\section*{Office hours: the straight track in Firsov's electronic loss}

\textbf{Student:} Firsov gives an ion an electronic loss $T_0(p)$ that depends on the impact parameter $p$. Yet the formula contains no interatomic force. Where did the deflection go?

\textbf{Lecturer:} It was set to zero in one step, and we can isolate that step. Let the ion have atomic number $Z_1$, mass $M_1$ and speed $v$ far away, and let the target atom ($Z_2$, $M_2$) be at rest. Write $Z=Z_1+Z_2$, $k=e^2/(4\pi\varepsilon_0)$ and $v_0=k/\hbar$, let $m$ be the electron mass, and let $R$ be the distance between the nuclei.

Place a plane midway between the nuclei, perpendicular to the line joining them. The electrons are a degenerate Thomas--Fermi gas, much faster than the ion. Their density is $n=p_F^3/(3\pi^2\hbar^3)$, with $p_F^2=2mW$, where $-W$ is an electron's local potential energy. The flux through the plane in one direction is
\begin{equation}
\Phi=\frac{3}{16}\,n\,\frac{p_F}{m}=\frac{mW^2}{4\pi^2\hbar^3}.
\end{equation}

\textbf{Student:} Electrons cross in both directions. Why doesn't the momentum cancel?

\textbf{Lecturer:} Work in the rest frame of the target atom. An electron arriving from the ion brings the mean momentum $m\mathbf u$, where $\mathbf u$ is the relative velocity of the nuclei. An electron going the other way takes away zero on average. The number fluxes cancel, but the momentum flux does not. If each electron adopts the mean velocity of its new atom, the result is a friction force $-K(R)\mathbf u$ on the ion and the opposite force on the target, with $K=m\int\Phi\,dS$.

Firsov's model uses $W=Zk\,\chi(r/a)/r$ on the plane. Here $r$ is the distance to either nucleus, $\chi$ is a screening function with $\chi(0)=1$, and $a=\frac12(3\pi/4)^{2/3}a_0Z^{-1/3}$. Since $k=\hbar^2/(ma_0)$, the surface integral becomes
\begin{equation}
K(R)=\frac{\hbar Z^2}{2\pi a_0^2}\int_{R/2}^{\infty}\frac{\chi^2(r/a)}{r}\,dr .
\end{equation}

\textbf{Student:} There is still no trajectory in that.

\textbf{Lecturer:} Right, $K$ depends on distance alone. The trajectory enters when we add up the dissipated energy, because friction dissipates $Ku^2$ per unit time:
\begin{equation}
T(p)=\int_{-\infty}^{\infty}K(R)\,u^2\,dt .
\end{equation}
Firsov's assumption is a straight track at constant speed: $u=v$ and $R^2=p^2+v^2t^2$. Then
\begin{equation}
T_0(p)=2v\int_p^\infty\frac{K(R)\,R\,dR}{\sqrt{R^2-p^2}} .
\end{equation}
He approximates this integral by the closed form
\begin{equation}
T_0(p)\simeq\frac{Cv}{(1+bp)^5},\qquad C=C_0Z^{5/3},\quad b=b_0Z^{1/3},
\end{equation}
with $C_0v_0=9.41$ eV and $b_0=0.310$ \AA$^{-1}$.

\textbf{Student:} Can I check at least one of those constants?

\textbf{Lecturer:} Take $p=0$. Exchanging the order of integration gives
\begin{equation}
T_0(0)=\frac{2\hbar v Z^2a}{\pi a_0^2}\int_0^\infty\chi^2(x)\,dx .
\end{equation}
For $\chi$ I use an assumed sum of three exponentials of Moli\`ere's form,
\begin{equation}
\chi(x)=0.35\,e^{-0.3x}+0.55\,e^{-1.2x}+0.10\,e^{-6x}.
\end{equation}
At $v=v_0$ this gives $T_0(0)/Z^{5/3}=9.42$ eV, which agrees with $C_0v_0$ to within one percent. I take $b_0$ as part of Firsov's formula. From here on $T_0(p)$ is the closed form, and $K(R)$ is the friction coefficient that gives it on a straight track.

\subsection*{Putting the force back}

\textbf{Student:} Deflection belongs to nuclear stopping. If you put it into the electronic loss as well, you count it twice.

\textbf{Lecturer:} The elastic energy transfer stays in the nuclear term. What changes here is the path along which the electronic friction acts. Let the nuclei repel with a potential $V(R)$ that decreases with $R$, and compute the path without the friction. The energy of relative motion is
\begin{equation}
E_c=\frac{M_2}{M_1+M_2}\,E,
\end{equation}
where $E$ is the ion energy in the laboratory. Conservation of energy and angular momentum gives
\begin{equation}
u^2=v^2w,\qquad \dot R^2=v^2\left(w-\frac{p^2}{R^2}\right),\qquad w(R)=1-\frac{V(R)}{E_c}.
\end{equation}
Both halves of the path contribute equally, so
\begin{equation}
T(p)=2v\int_{R_m}^\infty\frac{K(R)\,w(R)\,dR}{\sqrt{w(R)-p^2/R^2}},
\end{equation}
where $R_m$ is the distance of closest approach, at which the root vanishes.

\textbf{Student:} Then I know the sign. A slower ion spends more time near the atom, so it loses more.

\textbf{Lecturer:} Test that on a head-on collision. The dissipation over a path element $ds$ is $Ku^2dt=Ku\,ds$. The extra time contributes a factor $1/u$, the friction power contributes $u^2$, and the loss per unit path falls with $u$.

\textbf{Student:} That is one impact parameter. The stopping cross section averages over all of them.

\textbf{Lecturer:} Then integrate $T(p)$ over the area $2\pi p\,dp$, taking the $p$ integral first. A distance $R$ is reached when $p<R\sqrt w$, and
\begin{equation}
\int_0^{R\sqrt w}\frac{p\,dp}{\sqrt{w-p^2/R^2}}=R^2\sqrt w .
\end{equation}
The scattering angle never has to be computed. The stopping cross section is
\begin{equation}
S=4\pi v\int_{R_0}^{\infty}K(R)\,R^2\left[1-\frac{V(R)}{E_c}\right]^{3/2}dR,\qquad V(R_0)=E_c .
\end{equation}

\textbf{Student:} Where does the power $3/2$ come from physically?

\textbf{Lecturer:} One factor $w$ is the reduced $u^2$. The other factor, $\sqrt w$, is the time spent in the shell at $R$, summed over impact parameters. For a given track that reaches the shell the time there is longer, but the area from which ions reach it shrinks to $\pi R^2w$. The shrinking area wins, so your longer stay turns into a shorter one after averaging.

\subsection*{The first correction}

\textbf{Student:} Now expand, please. I want one number, not another integral.

\textbf{Lecturer:} For $V=0$ we recover Firsov's cross section,
\begin{equation}
S_0=4\pi v\int_0^\infty KR^2dR=\int_0^\infty2\pi p\,T_0(p)\,dp=\frac{\pi Cv}{6b^2}.
\end{equation}
With his constants this is $S_0=51.3\,Z\,v/v_0$ in eV\,\AA$^2$. Define the average of a function of distance by
\begin{equation}
\langle f\rangle=\frac{\int_0^\infty K R^2 f\,dR}{\int_0^\infty K R^2\,dR}.
\end{equation}
To first order in $1/E_c$,
\begin{equation}
\frac{S}{S_0}=1-\delta+\dots,\qquad \delta=\frac32\,\frac{\langle V\rangle}{E_c}.
\end{equation}
Two thirds of $\delta$ come from the lower speed and one third from the shorter mean stay.

\textbf{Student:} I object. Near $R_0$ the ratio $V/E_c$ is one, and inside $R_0$ it is larger. You expanded in something that isn't small.

\textbf{Lecturer:} Then let us bound the error. Put $g=V/E_c$ and let $h(g)=(1-g)^{3/2}$ for $g\le1$ and $h=0$ for $g>1$, so that $S/S_0=\langle h\rangle$. The slope of $h$ never decreases, so $h$ lies on or above its tangent at $g=0$. Bernoulli's inequality $(1-g)^{3/4}\le1-3g/4$, squared, gives an upper bound for $g\le1$. For $g>1$ the same bound holds because a square is not negative. Together,
\begin{equation}
1-\frac32 g\;\le\;h(g)\;\le\;\left(1-\frac34 g\right)^2 .
\end{equation}
Averaging shows that the error lies between zero and $\frac{9}{16}\langle V^2\rangle/E_c^2$. For a screened Coulomb repulsion with $0\le\chi\le1$, $R^2V^2$ is bounded and $\int K\,dR=T_0(0)/(2v)$ is finite, so $\langle V^2\rangle$ is finite. The expansion therefore holds to first order, and $\delta$ can overstate the reduction but cannot understate it.

\textbf{Student:} You still need $K(R)$, and Firsov's closed form gives $T_0(p)$.

\textbf{Lecturer:} The straight-track integral is an Abel transform, and it can be inverted:
\begin{equation}
K(R)=-\frac1{\pi v}\int_R^\infty\frac{dT_0}{dp}\,\frac{dp}{\sqrt{p^2-R^2}}
=\frac{5bC}{\pi}\int_{bR}^{\infty}\frac{ds}{(1+s)^6\sqrt{s^2-b^2R^2}} .
\end{equation}
Insert this in the average, exchange the two integrals, and substitute $bR=s\sin\theta$ and $s=q/(1-q)$. The result is
\begin{equation}
\langle f\rangle=\frac{5!}{\pi}\int_0^1(1-q)^4dq\int_0^{\pi/2}y^2f(y/b)\,d\theta,\qquad y=\frac{q\sin\theta}{1-q}.
\end{equation}

\textbf{Student:} Take the bare Coulomb repulsion, then. It gives $\langle1/R\rangle=6b/\pi$, and we are finished.

\textbf{Lecturer:} That average is right, but it ignores screening. I assume
\begin{equation}
V(R)=\frac{Z_1Z_2k}{R}\,\chi\!\left(\frac R{a_{12}}\right),\qquad
a_{12}=\frac{\frac12(3\pi/4)^{2/3}a_0}{(\sqrt{Z_1}+\sqrt{Z_2})^{2/3}},
\end{equation}
with the same three exponentials. Then
\begin{equation}
\langle V\rangle=\eta\,Z_1Z_2k\,b,\qquad
\eta=\frac{5!}{\pi}\int_0^1(1-q)^4dq\int_0^{\pi/2}y\,\chi\!\left(\frac{y}{ba_{12}}\right)d\theta .
\end{equation}
Setting $\chi=1$ returns your value, $\eta=6/\pi$.

\subsection*{Phosphorus in silicon}

\textbf{Student:} Numbers, then. Phosphorus into silicon.

\textbf{Lecturer:} We have $Z_1=15$ and $Z_2=14$, with masses 30.97 amu and 28.09 amu. The model treats silicon as separate atoms, each met in a binary collision. The lengths are $1/b=1.05$ \AA\ and $a_{12}=0.121$ \AA. The integral gives $\eta=0.418$, hence $\langle V\rangle=1.20$ keV.

At $E=50$ keV the relative energy is $E_c=23.8$ keV and
\begin{equation}
\delta=\frac32\,\frac{\langle V\rangle}{E_c}=7.58\,\%.
\end{equation}
Your bare Coulomb force would have given 34.7\,\%.

\textbf{Student:} And what is that worth next to the Lindhard--Scharff formula? If the two theories differ by more than your correction, I can ignore it.

\textbf{Lecturer:} Here is that formula, with the usual factor $Z_1^{1/6}$ included:
\begin{equation}
S_{LS}=8\pi k a_0\,\frac{Z_1^{7/6}Z_2}{(Z_1^{2/3}+Z_2^{2/3})^{3/2}}\,\frac v{v_0},\qquad v<Z_1^{2/3}v_0 .
\end{equation}
Both cross sections are proportional to $v$, so their ratio does not depend on energy: $S_0/S_{LS}=0.965$. Firsov's value lies 3.50\,\% below the other. The table adds the first correction $\delta$ and the reduction $1-S/S_0$ from the whole integral with the power $3/2$. Cross sections are in eV\,\AA$^2$, and $v<Z_1^{2/3}v_0$ holds in every row.

\begin{center}
\begin{tabular}{ccccc}
$E$ (keV) & $S_{LS}$ & $S_0$ & $\delta$ (\%) & $1-S/S_0$ (\%)\\
\hline
50 & 393 & 379 & 7.58 & 5.88\\
100 & 556 & 536 & 3.79 & 3.28\\
200 & 786 & 758 & 1.90 & 1.75
\end{tabular}
\end{center}

\textbf{Student:} So at 50 keV the correction is larger than the disagreement between the theories.

\textbf{Lecturer:} Yes, both to first order and with the whole integral. At 200 keV it is smaller. Because $\delta$ varies as $1/E$, we can solve for the energy at which it equals the gap:
\begin{equation}
E_\times=\frac32\,\frac{M_1+M_2}{M_2}\,\frac{\langle V\rangle}{1-S_0/S_{LS}} ,
\end{equation}
which is 108 keV in this model.

The reduction $1-S/S_0$ of the cross section is plotted against the ion energy $E$ for phosphorus in silicon, with the first correction $\delta$ as a curve and the whole integral as points at the three energies of the table. The curve falls through the gap of 3.50\,\% at $E_\times$, while the whole integral is already below the gap at 100 keV. The points lie below the curve and approach it as the energy rises.

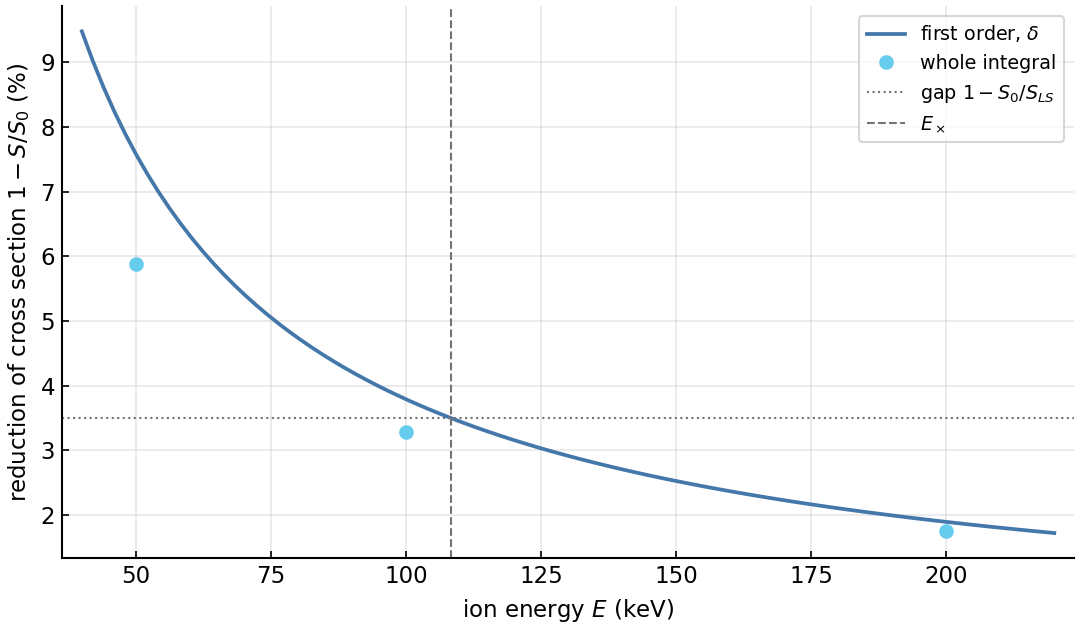

\textbf{Student:} Then the correction must be what separates the two theories. Put it in, and they should meet.

\textbf{Lecturer:} Check the sign. Firsov's straight-track value is already the lower one, and the repulsion lowers it further. At 50 keV the ratio to Lindhard--Scharff goes from 0.965 to 0.908. The correction widens the gap.

\textbf{Student:} Could I absorb it by changing the constant in front of $v$?

\textbf{Lecturer:} Not at more than one energy. Since $S_0\propto v$ and $\delta\propto v^{-2}$, the corrected cross section has the form
\begin{equation}
S\simeq A v-\frac{B}{v},\qquad A=\frac{\pi C}{6b^2},\qquad B=\frac{3A\langle V\rangle}{\mu},\qquad \mu=\frac{M_1M_2}{M_1+M_2}.
\end{equation}
A single term $A'v$ with constant $A'$ can equal $Av-B/v$ at one speed only.

\textbf{Student:} I concede the straight track, then. What did we keep?

\textbf{Lecturer:} A friction force proportional to the relative velocity, with $K(R)$ from Firsov's closed form, isolated pairs of atoms, and a path computed without the electronic friction. Under those premises, dropping the straight track multiplies Firsov's cross section by $1-\frac32\langle V\rangle/E_c$ to first order.